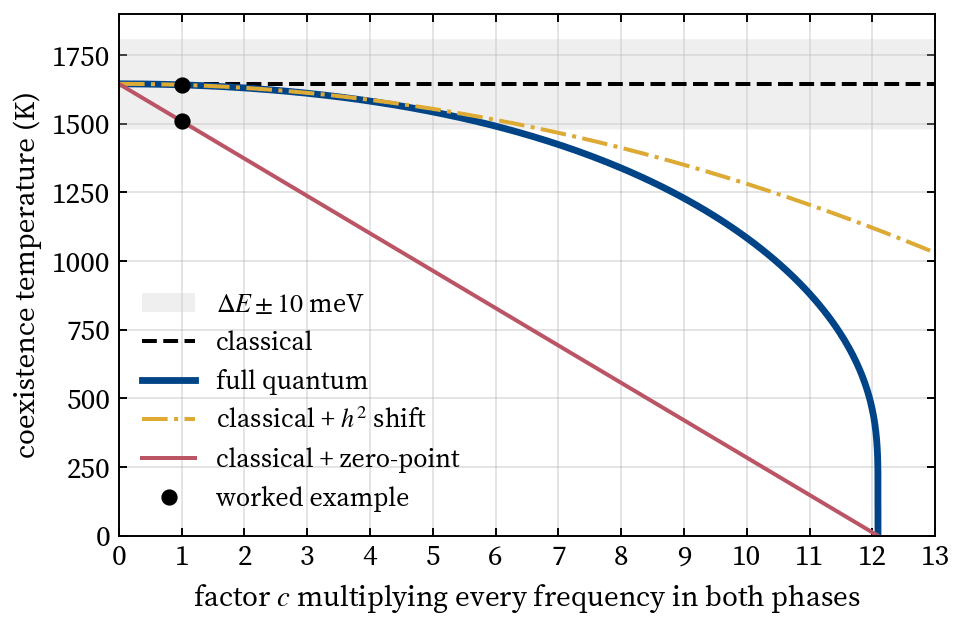

**Choosing a formula for a coexistence temperature.** Two crystal forms of one compound coexist at the temperature where their free energies are equal. In the model pair shown, with round parameters that describe no particular material, the form with the higher static energy (by $\Delta E = 100$ meV per formula unit) has softer vibrations overall. Heating therefore favours it. Vibrations are harmonic and cell volumes fixed. The factor $c$ scales all frequencies together: stiffer bonds or lighter atoms mean larger $c$.

The classical formula depends only on frequency ratios between the forms, so its dashed line is flat. The full quantum curve bends away from it, and the required accuracy decides when this matters.

- **Tolerance equal to the grey band.** The band shows the effect of a 10 meV error in $\Delta E$, about 165 K either way. The classical formula suffices up to the $c$ at which the blue curve leaves the band. The leading quantum shift, $-3.64\,c^2$ K, puts this exit at $c \approx \sqrt{165/3.64} \approx 6.7$. The blue curve gets there sooner, so read the limit from it.
- **Tolerance of 20 K.** The classical formula now serves only to $c \approx \sqrt{20/3.64} \approx 2.3$. Adding the $h^2$ shift (yellow) extends the range to at least $c = 5$.
- **Larger $c$.** Use the full quantum expression.

Adding only the zero-point energy to the classical formula (red) is a poor compromise. At $c = 10$ the red line is still farther from the blue curve than the uncorrected dashed line is. At high temperature, the thermal part of the quantum free energy contains a term that cancels the zero-point energy; the red line leaves that term out. Red and blue meet again only at the foot of the graph, at absolute zero, where the thermal part vanishes. Beyond that $c$, the softer form is stable even without heating, and there is no coexistence temperature to calculate.